Dear colleague,

Your overlap comb swings between Cmin = 20 pF and Cmax = 200 pF. Under a common voltage ceiling Vm, holding the voltage yields Cmax/Cmin = 10 times the energy per cycle that holding the charge does.

I take a lossless circuit, a capacitance set by position alone, charging at Cmax, discharging at Cmin and an uncharged return stroke. The stored energy is zero at the end of each cycle, so the net electrical output equals the work done against the electrostatic force while C falls:

W = ½ ∫ V² dC, from Cmin to Cmax.

Constant voltage means V = Vm throughout. Constant charge means V = Vm Cmin/C, which reaches the ceiling at Cmin. Hence

W_V = ½ Vm² (Cmax − Cmin)
W_Q = ½ Vm² Cmin (1 − Cmin/Cmax).

Since V ≤ Vm, the integral also shows that no other voltage path on this stroke beats W_V.

DIMENSIONS
Three quantities enter, and their one independent dimensionless group is r = Cmax/Cmin. So W = ½ Cmin Vm² w(r), with w_V = r − 1 and w_Q = 1 − 1/r. Energy goes as Vm² at every voltage, with no correction and no crossover. Multiplying both capacitances by one factor multiplies both energies by it.

VARYING Cmax AT FIXED Cmin
Small swing, r = 1 + δ: w_V = δ, while w_Q = δ − δ² + … . The two cycles agree to first order.
Large swing: w_V = r − 1 keeps growing, while w_Q = 1 − 1/r saturates.
The small-swing line w_Q = δ meets the plateau w_Q = 1 at r = 2, where the true w_Q is ½. Your comb lies beyond this crossover, 10% below the plateau.

VARYING Cmin AT FIXED Cmax
Put x = Cmin/Cmax and measure energy in units of ½ Cmax Vm². The cycles give 1 − x and x − x².
As x → 0, the first tends to 1 with correction −x; the second vanishes as x with correction −x².
Near x = 1, with x = 1 − ε, they give ε and ε − ε².
The constant-charge energy peaks at x = ½, with W_Q = Cmax Vm²/8. Below that point, lowering Cmin costs you energy.

Your comb sits on the rising side of the constant-charge hump, far below the constant-voltage line, and the two cycles draw together only as x approaches 1. The curves show both energies per cycle in units of ½ Cmax Vm² against x, with Cmax and Vm held fixed; the vertical line marks your comb at x = 0.10.

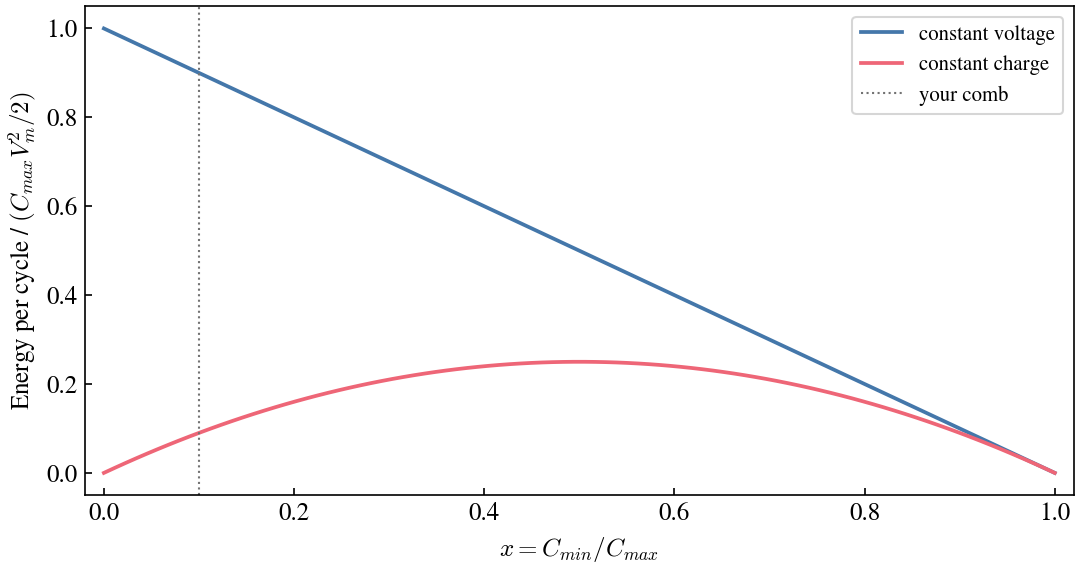

ADDING A FIXED PARALLEL CAPACITOR Cp
Both capacitances rise by Cp. W_V is unchanged, but

W_Q/W_V = (Cmin + Cp)/(Cmax + Cp).

Small Cp: Cmin/Cmax + Cp (Cmax − Cmin)/Cmax² + …
Large Cp: 1 − (Cmax − Cmin)/Cp + …
For r > 2 the ratio passes ½ at Cp = Cmax − 2Cmin, which is 160 pF for your comb.

NUMBERS
With an assumed ceiling Vm = 10 V:

Constant voltage: 9 nJ per cycle
Constant charge: 0.900 nJ per cycle, starting from 1 V at Cmax
Constant charge with Cp = 160 pF: 4.50 nJ per cycle
Constant-charge peak at the same Cmax, without Cp: 2.50 nJ per cycle, at Cmin = 100 pF

If your electronics must isolate the charge, the parallel capacitor therefore raises the yield under the same ceiling by a factor of 5, within this lossless model.